# Charging an ion in a periodic cell: the missing self-energy

Taking the charging free energy of a periodic cell for that of an isolated ion is wrong: it omits the Ewald self-energy.

## Premises

A classical, nonpolarizable solvent at temperature $T$ surrounds a fixed spherical cavity of radius $R$. A charge $q$ at the centre adds the energy $u=q\phi$, where $\phi$ is the solvent's potential there (SI units). Subscripts 0 and 1 mark the uncharged and charged states, and $\mu^*$ is the free energy of charging, cavity formation excluded. Jensen's inequality applied to $e^{-\mu^*/kT}=\langle e^{-u/kT}\rangle_0$ and $e^{\mu^*/kT}=\langle e^{u/kT}\rangle_1$ gives

$$\langle u\rangle_1\le\mu^*\le\langle u\rangle_0. \tag{1}$$

Take $u$ to be Gaussian in state 0, with variance $\sigma^2$. Completing the square gives $\langle u\rangle_1=\langle u\rangle_0-\sigma^2/kT$ and

$$\mu^*=\langle u\rangle_0-\frac{\sigma^2}{2kT}=\frac{\langle u\rangle_0+\langle u\rangle_1}{2}. \tag{2}$$

Charging thus shifts the mean potential from $\phi_0=\langle\phi\rangle_0$ by $-q\sigma_\phi^2/kT$, where $\sigma_\phi^2$ is the variance of $\phi$. Equating this shift to the Born reaction potential of an unbounded dielectric of relative permittivity $\epsilon$ gives, for the isolated ion,

$$\mu(q)=q\phi_0-\frac{q^2\sigma_\phi^2}{2kT},\qquad \sigma_\phi^2=\frac{kT(1-1/\epsilon)}{4\pi\epsilon_0R}. \tag{3}$$

We model K⁺ and F⁻ at 300 K as charges $\pm e$ in cavities of the same assumed radius, 0.2 nm. We also assume $\epsilon$ = 80 and $\phi_0$ = 0.4 V, independent of cell size. All results below belong to this model.

## The wrong attempt

**Step 1.** Place the cavity in a cubic cell of side $L$ = 2 nm, with Ewald electrostatics, a uniform neutralizing background and conducting boundary conditions. The solvent potential has the standard deviation $\sigma_L$ = 0.364 V, from Eq. (5) below.

**Step 2.** Apply Eq. (2):

$$\mu_L(q)=q\phi_0-\frac{q^2\sigma_L^2}{2kT}.$$

**Step 3.** Set $\mu=\mu_L$. The wrong answers are -2.161 eV for K⁺ and -2.961 eV for F⁻.

## The symptom

A property of an isolated ion cannot depend on $L$, yet these answers drift:

| $L$ (nm) | $\mu_L$, K⁺ (eV) | $\mu_L$, F⁻ (eV) |
|---|---|---|
| 2 | -2.161 | -2.961 |
| 4 | -2.652 | -3.452 |
| 8 | -2.903 | -3.703 |

The second doubling of $L$ changes them about half as much as the first, which points to a term in $1/L$. The drift is the same for both ions, so it is even in $q$.

Two other checks miss the error. The wrong values satisfy the bounds (1), even with the averages of the isolated ion. The charge asymmetry $\mu_L(e)-\mu_L(-e)=2e\phi_0$ = 0.800 eV is correct, because terms even in $q$ cancel from it.

## The faulty line

Step 3 is at fault. In the cell, the charge and its background create the potential $qG/4\pi\epsilon_0$, where $G$ is periodic, has zero cell average and obeys $\nabla^2G=-4\pi[\delta(\mathbf r)-L^{-3}]$. Averaged over directions at $r<L/2$,

$$G(r)=\frac1r+\frac{\xi}{L}+\frac{2\pi r^2}{3L^3}. \tag{4}$$

Ewald's sum over integer vectors $\mathbf n$ of length $n$,

$$\xi=-3+\sum_{\mathbf n\ne0}\left[\frac{\operatorname{erfc}(\sqrt\pi\,n)}{n}+\frac{e^{-\pi n^2}}{\pi n^2}\right],$$

gives $\xi$ = −2.8373. The ion's interaction with its images and background is the self-energy

$$E_{\rm self}=\frac{q^2\xi}{8\pi\epsilon_0L}.$$

This term is absent from $u=q\phi$, whereas the solvent's response to the images and background is present. Step 3 keeps the screening and drops the interaction being screened.

## The mended derivation

Let the dielectric fill the cell outside the cavity, with $R<L/2$, and approximate $G$ on the cavity surface by its average (4). The field is then normal to that surface, so the displacement is $-q\nabla G/4\pi$ and the polarization is $\mathbf P=-(1-1/\epsilon)\,q\nabla G/4\pi$. The reaction potential at the centre is

$$\frac{1}{4\pi\epsilon_0}\int_{\rm out}\mathbf P\cdot\nabla G\,dV=-\frac{q(1-1/\epsilon)}{16\pi^2\epsilon_0}\int_{\rm out}|\nabla G|^2\,dV.$$

In Green's identity the cell faces cancel by periodicity, and the zero average gives $\int_{\rm out}G\,dV=-\int_{\rm in}G\,dV$. Hence

$$\frac1{4\pi}\int_{\rm out}|\nabla G|^2dV=-R^2G(R)G'(R)+\frac1{L^3}\int_{\rm in}G\,dV=\frac1R+g,$$

$$g=\frac{\xi}{L}+\frac{4\pi R^2}{3L^3}-\frac{16\pi^2R^5}{45L^6}.$$

Equating the reaction potential to $-q\sigma_L^2/kT$ yields

$$\sigma_L^2=\frac{kT(1-1/\epsilon)}{4\pi\epsilon_0}\left(\frac1R+g\right). \tag{5}$$

Comparison with Eq. (3) gives the replacement for Step 3:

$$\boxed{\mu(q)=\mu_L(q)+\left(1-\frac1\epsilon\right)\frac{q^2g}{8\pi\epsilon_0}} \tag{6}$$

The $1/L$ part of the correction is $(1-1/\epsilon)E_{\rm self}$. The remaining terms account for the cavity's finite size.

## The size of the error

At $L$ = 2 nm, the cell reduces the standard deviation of the potential from the Born value of 0.429 V to 0.364 V. Both wrong answers lie too high by 0.994 eV, or 38.4 $kT$:

| Model ion | Wrong (eV) | Mended (eV) | Error relative to $\lvert\mu\rvert$ |
|---|---|---|---|
| K⁺ | -2.161 | -3.155 | 31.5 % |
| F⁻ | -2.961 | -3.955 | 25.1 % |

The error exceeds the charge asymmetry of the model. Adding $E_{\rm self}$ = -1.021 eV alone overcorrects by 0.028 eV, which Eq. (6) removes. Without any correction, bringing the error down to $kT$ requires a cell of side 78 nm.

The wrong free energies $\mu_L$ fall only slowly, roughly as $1/L$, toward the mended values of Eq. (6), which are flat when plotted against the cell side at fixed $R$ = 0.2 nm, $\epsilon$ = 80, $\phi_0$ = 0.4 V and $T$ = 300 K. The gap is the same for both ions at every $L$ and shrinks to $kT$ at the vertical line. The curve $\mu_L+E_{\rm self}$, drawn for K⁺, shows that the self-energy alone closes nearly all of the gap but overcorrects in the smallest cells.

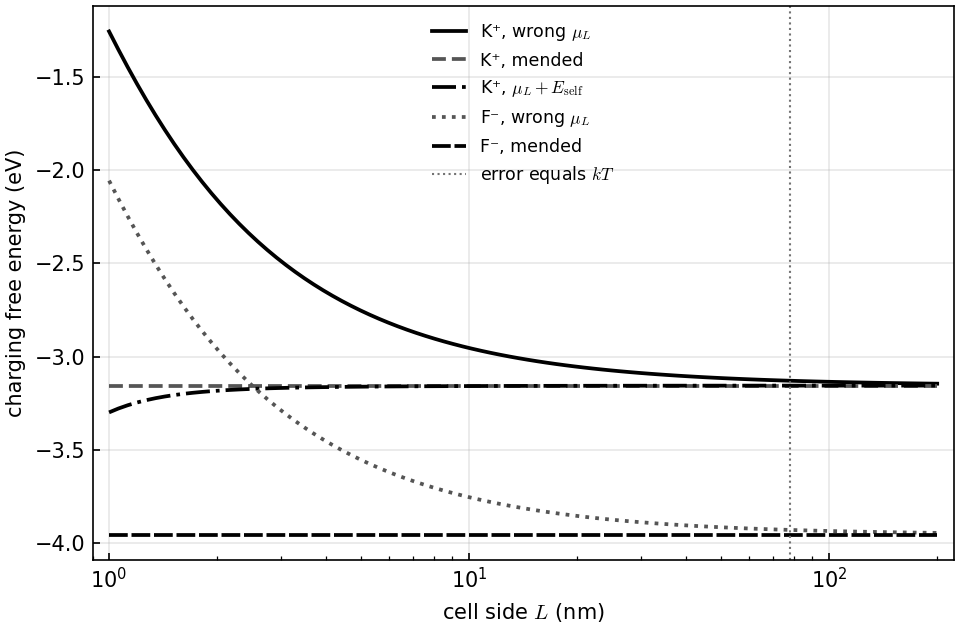

